\section{Second-order truncation correction and the interference factor}

\subsection{Premises}

Two electrons in a singlet state move in the field of a nucleus of charge $Z$. In atomic units their Hamiltonian is
\begin{equation}
H=h(1)+h(2)+\frac{1}{r_{12}},\qquad h=-\frac12\nabla^2-\frac{Z}{r}.
\end{equation}
The spatial wave function is symmetric in the two electrons. It is expanded in products of a finite set of real orthonormal orbitals, called the full basis, and operators are understood as matrices in this basis. The orbitals are canonical Hartree--Fock orbitals: they diagonalise $h+v$, where $v=2J-K$ contains the Coulomb and exchange operators of the doubly occupied orbital $\varphi_1$. Every virtual orbital $\varphi_a$ is taken to have an energy $\varepsilon_a>\varepsilon_1$. The M{\o}ller--Plesset partition is
\begin{equation}
H(\lambda)=H_0+\lambda V,\qquad H_0=\sum_{i=1}^{2}\,[h(i)+v(i)],\qquad V=\frac{1}{r_{12}}-v(1)-v(2),
\end{equation}
with $\lambda=1$ for the physical problem. The reference function $\Phi=\varphi_1(\mathbf r_1)\varphi_1(\mathbf r_2)$ is the nondegenerate ground state of $H_0$, with eigenvalue $E_0=2\varepsilon_1$.

A truncation retains $\varphi_1$ and some of the virtual orbitals. Let $P$ project onto the pair functions in which both electrons occupy retained orbitals, and let $Q=1-P$. Because the orbitals are canonical, $P$ commutes with $H_0$, so that $QHP=QVP$. The discarded space has a real orthonormal basis of eigenfunctions $|q\rangle$ of $H_0$, and we write
\begin{equation}
D=Q(H_0-E_0)Q=\sum_q D_q\,|q\rangle\langle q|,\qquad D_q>0 .
\end{equation}

Let $E$ be the lowest eigenvalue of $H$ in the full basis, and $E_P$ the lowest eigenvalue of $PHP$ in the retained space. We assume that $E_P$ lies a distance $g>0$ below the next eigenvalue of $PHP$, and that its eigenfunction $\Psi_P$, normalised to one, has $\langle\Phi|\Psi_P\rangle>0$. By definition $E_P$ is the truncated configuration-interaction energy. It is also a coupled-cluster singles and doubles energy in the retained orbitals. For two electrons $e^{T_1+T_2}\Phi=(1+T_1+T_2+\frac12T_1^2)\Phi$ can represent any retained singlet function with unit coefficient of $\Phi$, and the projected coupled-cluster equations then become the eigenvalue equations of $PHP$. The quantity to be estimated is the truncation error
\begin{equation}
\delta=E_P-E\ge0,
\end{equation}
whose sign follows from the variational principle.

\subsection{Removal of the error through second order}

In Rayleigh--Schr\"odinger perturbation theory the first-order wave function is a sum over the excited eigenfunctions of $H_0$. It separates into a retained and a discarded part,
\begin{equation}
\Psi^{(1)}=\Psi_P^{(1)}+\Psi_Q^{(1)},\qquad
\Psi_Q^{(1)}=-\sum_q|q\rangle\,\frac{\langle q|V|\Phi\rangle}{D_q},
\end{equation}
where $\Psi_P^{(1)}$ is the corresponding sum over retained excited states. The energy coefficients of the full problem are
\begin{equation}
E^{(1)}=\langle\Phi|V|\Phi\rangle,\qquad
E^{(2)}=\langle\Phi|V|\Psi^{(1)}\rangle,\qquad
E^{(3)}=\langle\Psi^{(1)}|V-E^{(1)}|\Psi^{(1)}\rangle .
\end{equation}
The truncated problem has the same $\Phi$, $E_0$ and $E^{(1)}$. Since $H_0$ does not couple the two spaces, its first-order function is $\Psi_P^{(1)}$, and its second- and third-order energies follow by putting $\Psi_P^{(1)}$ in place of $\Psi^{(1)}$. Subtracting the two series and using $\langle\Psi_Q^{(1)}|\Psi_P^{(1)}\rangle=0$ gives
\begin{equation}
\delta(\lambda)=\lambda^2\delta_2+\lambda^3\delta_3+O(\lambda^4),
\end{equation}
with
\begin{align}
\delta_2&=\sum_q\frac{\langle q|V|\Phi\rangle^2}{D_q}, \label{eq:d2}\\
\delta_3&=-2\langle\Psi_Q^{(1)}|V|\Psi_P^{(1)}\rangle-\langle\Psi_Q^{(1)}|V-E^{(1)}|\Psi_Q^{(1)}\rangle . \label{eq:d3}
\end{align}
The second-order M{\o}ller--Plesset (MP2) energies of the full and truncated problems differ by $-\lambda^2\delta_2$. Therefore
\begin{equation}
E_P+\bigl(E_{\mathrm{MP2}}^{\mathrm{full}}-E_{\mathrm{MP2}}^{\mathrm{trunc}}\bigr)=E+\lambda^3\delta_3+O(\lambda^4):
\label{eq:additive}
\end{equation}
the additive correction removes the truncation error through second order.

The second term of \eqref{eq:d3} contains two discarded denominators, but the first contains one, as $\delta_2$ does. Large excitation energies $D_q$ therefore do not by themselves make $\delta_3$ small compared with $\delta_2$. To find the ratio $\delta/\delta_2$ we treat the correlation within the retained space to all orders.

\subsection{L\"owdin partitioning}

Set $\lambda=1$ and define
\begin{equation}
A=P(H-E)P,\qquad B=Q(H-E)Q,\qquad C=QVP .
\end{equation}
The components $u=P\Psi$ and $w=Q\Psi$ of the full ground state $\Psi$ satisfy
\begin{equation}
Au+C^\dagger w=0,\qquad Cu+Bw=0 .
\label{eq:blocks}
\end{equation}
Write $B=D+U$ with $U=Q(V-E+E_0)Q$, and introduce two dimensionless operator norms,
\begin{equation}
\eta=\bigl\|D^{-1/2}UD^{-1/2}\bigr\|,\qquad
\kappa=\frac1g\,\bigl\|D^{-1/2}C\bigr\|^2 .
\label{eq:norms}
\end{equation}
Our premise is $\eta+\kappa<1$. The definition of $\eta$ implies
\begin{equation}
(1-\eta)D\le B\le(1+\eta)D ,
\label{eq:Bbound}
\end{equation}
so that $B$ is positive definite and $B^{-1}\ge D^{-1}/(1+\eta)$. The second of equations \eqref{eq:blocks} gives $w=-B^{-1}Cu$, and the first becomes L\"owdin's equation in the retained space,
\begin{equation}
\bigl(A-C^\dagger B^{-1}C\bigr)u=0 .
\label{eq:lowdin}
\end{equation}

For a lower bound on $\delta$, take the trial function $\Psi_P-B^{-1}C\Psi_P$. The matrix element of $H-E$ in this function is nonnegative, because $E$ is the lowest eigenvalue. Multiplying out the blocks shows that it equals $\langle\Psi_P|A-C^\dagger B^{-1}C|\Psi_P\rangle$, and $\langle\Psi_P|A|\Psi_P\rangle=\delta$. Hence
\begin{equation}
\delta\ge\langle\Psi_P|C^\dagger B^{-1}C|\Psi_P\rangle\ge\frac{S}{1+\eta},\qquad
S=\sum_q\frac{\langle q|V|\Psi_P\rangle^2}{D_q}.
\label{eq:lower}
\end{equation}
The sum $S$ is the MP2 sum \eqref{eq:d2} with the correlated function in place of the reference.

For an upper bound we may suppose $\delta>0$. Then $A$ is invertible and $w\neq0$. Eliminating $u$ from \eqref{eq:blocks} gives $Bw=CA^{-1}C^\dagger w$. The operator $A$ has the eigenvalue $\delta$ on $\Psi_P$ and eigenvalues of at least $g+\delta$ on the rest of the retained space, so that
\begin{equation}
A^{-1}\le\frac{|\Psi_P\rangle\langle\Psi_P|}{\delta}+\frac{P}{g}.
\end{equation}
The Cauchy--Schwarz inequality gives $\langle w|C|\Psi_P\rangle^2\le S\,\langle w|D|w\rangle$, and the definition of $\kappa$ gives $\|C^\dagger w\|^2\le g\kappa\,\langle w|D|w\rangle$. Together with \eqref{eq:Bbound} these yield
\begin{equation}
(1-\eta)\langle w|D|w\rangle\le\langle w|B|w\rangle
=\langle w|CA^{-1}C^\dagger|w\rangle
\le\Bigl(\frac S\delta+\kappa\Bigr)\langle w|D|w\rangle .
\end{equation}
Divide by $\langle w|D|w\rangle$, solve for $\delta$ and combine with \eqref{eq:lower}. For $\delta_2>0$ the result is
\begin{equation}
\frac{F\,\delta_2}{1+\eta}\le\delta\le\frac{F\,\delta_2}{1-\eta-\kappa},\qquad F=\frac{S}{\delta_2}.
\label{eq:bounds}
\end{equation}
The ratio $F$ is called the interference factor.

The two bounds close on each other when the retained space is fixed and the smallest discarded excitation energy $D_{\min}$ tends to infinity. To see this, let the retained orbitals be bounded and of finite kinetic energy, so that $v$ is a bounded operator, and let $T$ be the kinetic energy of the pair. Hardy's inequality, $\|\psi/r\|\le2\|\nabla\psi\|$, shows first that $\|C\|$ stays bounded, whence $\kappa\le\|C\|^2/(gD_{\min})\to0$. It also bounds the expectation values of $1/r_1$, $1/r_2$ and $1/r_{12}$ in any normalised symmetric pair function by $2\langle T\rangle^{1/2}$. The energy $E$ stays between $E_P$ and the lower bound $-Z^2$ obtained by omitting the repulsion. For normalised functions in the discarded space it follows that
\begin{equation}
\langle D\rangle\ge\langle T\rangle-4Z\langle T\rangle^{1/2}-\mathrm{const},\qquad
|\langle U\rangle|\le2\langle T\rangle^{1/2}+\mathrm{const}.
\end{equation}
Thus $|\langle U\rangle|$ grows no faster than $\langle D\rangle^{1/2}$, and $\eta=O(D_{\min}^{-1/2})$. In this limit $\delta=F\delta_2\,[1+O(D_{\min}^{-1/2})]$.

\subsection{The factor in terms of exchange integrals}

If none of the couplings $\langle q|V|\Phi\rangle$ vanishes, $F$ is a weighted mean of squared amplitude ratios:
\begin{equation}
F=\sum_q\omega_qf_q^2,\qquad
f_q=\frac{\langle q|V|\Psi_P\rangle}{\langle q|V|\Phi\rangle},\qquad
\omega_q=\frac{\langle q|V|\Phi\rangle^2}{D_q\,\delta_2}.
\label{eq:mean}
\end{equation}
The weights $\omega_q$ are the shares of the discarded states in the MP2 correction, and they sum to one.

The coefficient matrix of $\Psi_P$ in the retained orbitals is real and symmetric. An orthogonal transformation to the natural orbitals $\chi_k$ makes it diagonal:
\begin{equation}
\Psi_P=\sum_kc_k\,\chi_k(\mathbf r_1)\chi_k(\mathbf r_2),\qquad\sum_kc_k^2=1 .
\end{equation}
Consider a discarded state $\varphi_q(\mathbf r_1)\varphi_q(\mathbf r_2)$. The one-electron terms of $V$ do not connect it to the retained space, because the overlap integral of the other electron vanishes. The repulsion contributes one exchange integral for each natural orbital,
\begin{equation}
K_{kq}=\iint\frac{\chi_k(\mathbf r_1)\varphi_q(\mathbf r_1)\,\chi_k(\mathbf r_2)\varphi_q(\mathbf r_2)}{r_{12}}\,d^3r_1\,d^3r_2 .
\end{equation}
With $K_{\mathrm{ref},q}$ the same integral for $\varphi_1$ in place of $\chi_k$,
\begin{equation}
f_q=\frac{\sum_kc_kK_{kq}}{K_{\mathrm{ref},q}} .
\label{eq:fq}
\end{equation}
Each $K_{kq}$ is the Coulomb self-energy of a real charge distribution and is therefore nonnegative. Configurations with negative $c_k$ thus cancel part of the coupling before it is squared, which is the interference described by $F$.

\subsection{Short-range discarded orbitals}

We now restrict all pair functions to $S$ symmetry, with a spherical $\varphi_1$ that has no node. The retained orbitals are continuous and bounded and form complete shells with angular momenta up to $L$. Each discarded shell has $l>L$ and is given one radial function,
\begin{equation}
R_l(r)=N_l\,r^le^{-\zeta_lr},\qquad \zeta_l=\frac{2l+3}{2\bar r},\qquad N_l^2=\frac{(2\zeta_l)^{2l+3}}{(2l+2)!}.
\label{eq:Rl}
\end{equation}
These orbitals are canonical, since $h+v$ is spherically symmetric. They have the common mean radius $\bar r$, the kinetic energy $\zeta_l^2/2$, and $\langle1/r\rangle=\zeta_l/(l+1)$. As $l$ grows their angular wavelength $2\pi\bar r/l$ shrinks and the excitation energy grows as $l^2$; this is the meaning of short range here.

In an $S$ state both electrons carry the same $l$, so each shell supplies one discarded state,
\begin{equation}
|l\rangle=R_l(r_1)R_l(r_2)\frac{\sqrt{2l+1}}{4\pi}P_l(\cos\theta)
=\frac{1}{\sqrt{2l+1}}\sum_{\mu=-l}^{l}\varphi_{l\mu}(\mathbf r_1)\varphi_{l\mu}(\mathbf r_2).
\end{equation}
Here $\theta$ is the angle between $\mathbf r_1$ and $\mathbf r_2$, $P_l$ is a Legendre polynomial, and the second form is the addition theorem for real spherical harmonics. By rotational invariance every $\mu$ couples equally to $\Psi_P$, and likewise to $\Phi$, so \eqref{eq:fq} gives the ratio $f_l$ of the whole shell.

Expand the retained function and the repulsion in Legendre polynomials,
\begin{equation}
\Psi_P=\sum_{l'=0}^{L}\psi_{l'}(r_1,r_2)P_{l'}(\cos\theta),\qquad
\frac1{r_{12}}=\sum_mG_mP_m(\cos\theta),\qquad G_m=\frac{t^m}{r_>},
\end{equation}
where $t=r_</r_>$ is the ratio of the smaller to the larger radius. The angular integrals are squares of $3j$ symbols,
\begin{equation}
W_{ll'm}=\frac12\int_{-1}^{1}P_lP_{l'}P_m\,d\cos\theta=\begin{pmatrix}l&l'&m\\0&0&0\end{pmatrix}^2 ,
\end{equation}
and the coupling becomes
\begin{equation}
\langle l|V|\Psi_P\rangle=4\pi\sqrt{2l+1}\sum_{l',m}W_{ll'm}\iint R_l(r_1)R_l(r_2)\,G_m\,\psi_{l'}\,r_1^2r_2^2\,dr_1\,dr_2 .
\label{eq:coupling}
\end{equation}
For $\Phi$ the sum reduces to the term $l'=0$, $m=l$, with $W_{l0l}=1/(2l+1)$. Since $G_m=G_l\,t^{m-l}$, the ratio of the two couplings is
\begin{equation}
f_l=\frac{\displaystyle\int d\nu_l\sum_{l'}\psi_{l'}\sum_m(2l+1)W_{ll'm}\,t^{m-l}}{\displaystyle\int d\nu_l\,\Phi},
\qquad d\nu_l=R_l(r_1)R_l(r_2)\,G_l\,r_1^2r_2^2\,dr_1\,dr_2 .
\label{eq:fl}
\end{equation}

Two facts fix the limit $l\to\infty$ at constant $L$. First, the positive weight $d\nu_l$ is, apart from a constant, an $l$-independent weight multiplied by
\begin{equation}
\bigl[\,t\;r_1e^{-r_1/\bar r}\;r_2e^{-r_2/\bar r}\,\bigr]^l .
\end{equation}
The bracket has a single global maximum, at $r_1=r_2=\bar r$, where $t=1$. By Laplace's method the normalised weight concentrates at this point. The triangle rule gives $|m-l|\le L$, so the factor $t^{m-l}$ is at most $t^{-L}$ and is absorbed by $L$ powers of the bracket. Second, evaluating $P_lP_{l'}=\sum_m(2m+1)W_{ll'm}P_m$ at $\theta=0$ gives the sum rule
\begin{equation}
\sum_m(2m+1)W_{ll'm}=1 .
\end{equation}
Because $(2l+1)/(2m+1)\to1$ for all contributing $m$, the inner sum in \eqref{eq:fl} tends to one at $t=1$. What remains is $\sum_{l'}\psi_{l'}(\bar r,\bar r)$, the value of $\Psi_P$ at $r_1=r_2=\bar r$ and $\theta=0$. Thus
\begin{equation}
f_\infty=\lim_{l\to\infty}f_l=\frac{\Psi_P(\mathbf r,\mathbf r)}{\Phi(\mathbf r,\mathbf r)}\bigg|_{|\mathbf r|=\bar r}.
\label{eq:finf}
\end{equation}

Now let the lowest discarded angular momentum $l_{\min}$ tend to infinity with the retained space fixed. The mean \eqref{eq:mean} lies between the smallest and largest $f_l^2$ and so tends to $f_\infty^2$, while $\eta$ and $\kappa$ tend to zero. Equation \eqref{eq:bounds} then gives
\begin{equation}
\lim_{l_{\min}\to\infty}\frac{E-E_P}{E_{\mathrm{MP2}}^{\mathrm{full}}-E_{\mathrm{MP2}}^{\mathrm{trunc}}}
=\left[\frac{\Psi_P(\mathbf r,\mathbf r)}{\Phi(\mathbf r,\mathbf r)}\right]^2_{|\mathbf r|=\bar r}.
\label{eq:main}
\end{equation}
For short-range discarded orbitals the true correction is the MP2 correction multiplied by the squared ratio of the correlated to the reference amplitude at electron coalescence, taken at the radius where those orbitals lie. When the discarded shells begin at $l=L+1$, the statement that applies is \eqref{eq:bounds}, with $F$ from \eqref{eq:mean}.

\subsection{Sign of the effect}

Single excitations are absent from $\Psi_P^{(1)}$: since $K\varphi_1=J\varphi_1$, their couplings to $\Phi$ through $1/r_{12}$ and through $v$ cancel. With $\Delta_a=\varepsilon_a-\varepsilon_1$ and sums over retained virtual orbitals,
\begin{equation}
\Psi_P^{(1)}(\mathbf r,\mathbf r)=-\sum_{a,b}\frac{\langle\varphi_a\varphi_b|r_{12}^{-1}|\varphi_1\varphi_1\rangle}{\Delta_a+\Delta_b}\,\varphi_a(\mathbf r)\varphi_b(\mathbf r).
\end{equation}
Insert $1/(\Delta_a+\Delta_b)=\int_0^\infty e^{-\tau(\Delta_a+\Delta_b)}d\tau$. The double sum then factorises:
\begin{equation}
\Psi_P^{(1)}(\mathbf r,\mathbf r)=-\int_0^\infty d\tau\iint\frac{\sigma_\tau(\mathbf x)\sigma_\tau(\mathbf y)}{|\mathbf x-\mathbf y|}\,d^3x\,d^3y,\qquad
\sigma_\tau(\mathbf x)=\varphi_1(\mathbf x)\sum_ae^{-\tau\Delta_a}\varphi_a(\mathbf r)\varphi_a(\mathbf x).
\end{equation}
The inner integral is a Coulomb self-energy, which is positive provided that some retained virtual orbital is nonzero at $\mathbf r$. Normalisation changes $\Psi_P$ at second order, so $f_\infty=1+\lambda\Psi_P^{(1)}(\mathbf r,\mathbf r)/\Phi(\mathbf r,\mathbf r)+O(\lambda^2)$ has a negative slope at $\lambda=0$. Hence $0<f_\infty^2<1$ for sufficiently small positive $\lambda$, and the MP2 correction for short-range orbitals is then too large in magnitude. At $\lambda=1$ the inequality is decided by evaluating \eqref{eq:finf}.

\subsection{Numerical illustration: two-electron ions}

We take ions with $Z$ from 3 to 9 in a model basis. Its two $s$ orbitals are
\begin{equation}
\varphi_1=\Bigl(\frac{\zeta^3}{\pi}\Bigr)^{1/2}e^{-\zeta r},\qquad
\varphi_2=\frac{3-2\zeta r}{\sqrt3}\,\varphi_1,\qquad\zeta=Z-\frac5{16}.
\end{equation}
This $\zeta$ makes the reference energy $\zeta^2-2Z\zeta+5\zeta/8$ stationary. Since $\varphi_2$ is proportional to $\partial\varphi_1/\partial\zeta$, stationarity means $\langle\varphi_2|h+v|\varphi_1\rangle=0$, so the two orbitals are canonical Hartree--Fock orbitals of the basis. We add the shells $l=1,2,3,4$ of the form \eqref{eq:Rl}, with the assumed radius $\bar r=1.5/\zeta$. The $s$ and $p$ orbitals are retained ($L=1$), which gives four $S$ states. The $d$, $f$ and $g$ shells are discarded, which gives three. All results below belong to this seven-state model.

The repulsion matrix elements have the angular structure of \eqref{eq:coupling}. Their radial parts are sums of integrals
\begin{equation}
\iint r_1^nr_2^{n'}e^{-\alpha(r_1+r_2)}G_m\,dr_1\,dr_2=I_{nn'}+I_{n'n},\qquad
I_{nn'}=\frac{(n+m)!\,(n'-m-1)!}{2^{n+n'}\alpha^{n+n'+1}}\sum_{j=0}^{n'-m-1}\binom{n+n'}{j},
\end{equation}
with integers $n,n'>m$. Here $I_{nn'}$ comes from the region $r_1<r_2$, where the variables $r_1+r_2$ and $r_1/(r_1+r_2)$ separate the integral into a factorial and an incomplete beta function at $1/2$. The orbital energies also require the potential of the density $\varphi_1^2$, which is $J(r)=1/r-(\zeta+1/r)e^{-2\zeta r}$. Diagonalising $H$ and $PHP$ gives $\delta$ and $\Psi_P$. Equations \eqref{eq:d2}, \eqref{eq:mean} and \eqref{eq:finf} then give $\delta_2$, $F$ and $f_\infty$.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$Z$ & $\delta$ (meV) & $\delta_2$ (meV) & $F\delta_2$ (meV) & $\delta/\delta_2$ & $F$ & $f_\infty^2$\\
\hline
3 & 83.0 & 97.5 & 79.8 & 0.851 & 0.818 & 0.839\\
5 & 92.0 & 100.7 & 89.8 & 0.913 & 0.892 & 0.905\\
7 & 95.8 & 102.0 & 94.2 & 0.939 & 0.924 & 0.933\\
9 & 97.9 & 102.8 & 96.7 & 0.953 & 0.941 & 0.948\\
\hline
\end{tabular}
\end{center}

In every row $F$ and $f_\infty^2$ are below one, and both rise with $Z$. The additive correction \eqref{eq:additive} overshoots, since $\delta_2>\delta$. The scaled correction $F\delta_2$ falls short of $\delta$, and its remaining error is less than half that of the unscaled one.

For Li$^+$ the amplitude ratios of the discarded shells are $f_2=0.903$, $f_3=0.909$ and $f_4=0.911$. With the same $\Psi_P$, a shell with $l=40$ has $f_l=0.916$, to be compared with the coalescence ratio $f_\infty=0.916$. The norms \eqref{eq:norms} are $\eta=0.073$ and $\kappa=0.0050$, so the premise $\eta+\kappa<1$ holds, and \eqref{eq:bounds} confines $\delta$ to the interval from 74.3 to 86.5 meV. This interval contains the value found by diagonalisation and lies entirely below $\delta_2$. The energy $E_P-\delta_2$ is 14.5 meV below the full-basis energy of the model ion, whereas $E_P-F\delta_2$ is 3.2 meV above it.

The amplitude ratio $f_l$ of Li$^+$ rises towards the coalescence ratio $f_\infty=0.916$ as the angular momentum of the discarded shell grows, and the $d$ shell already lies only 0.013 below this limit. The curve is \eqref{eq:fl} continued to real $l$, with the retained function $\Psi_P$ ($L=1$) and the radius $\bar r=1.5/\zeta$ held fixed. The points mark the three discarded shells of the seven-state model.

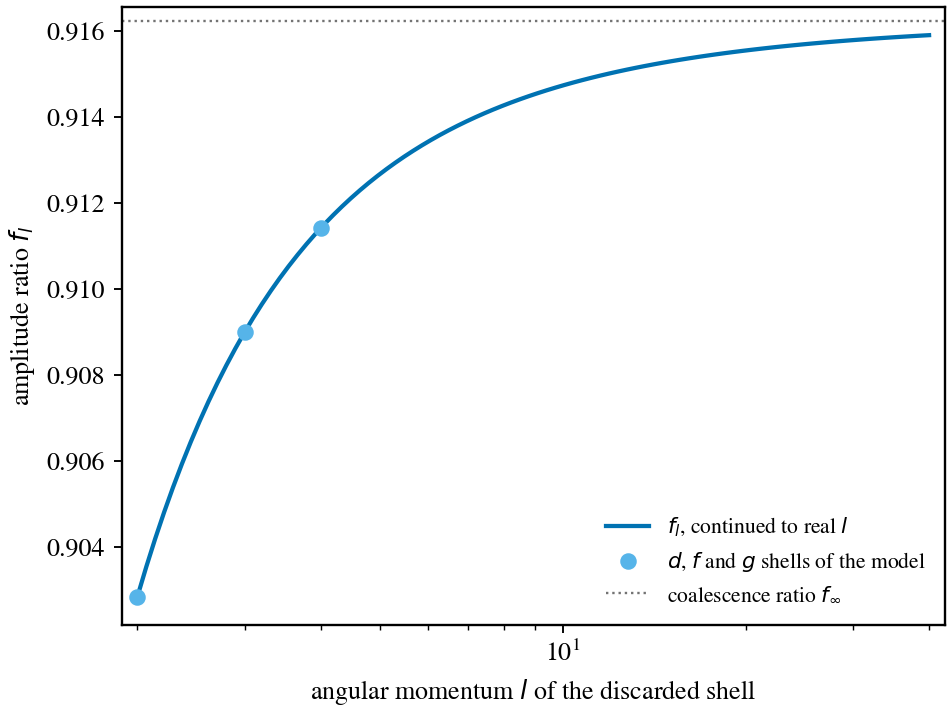

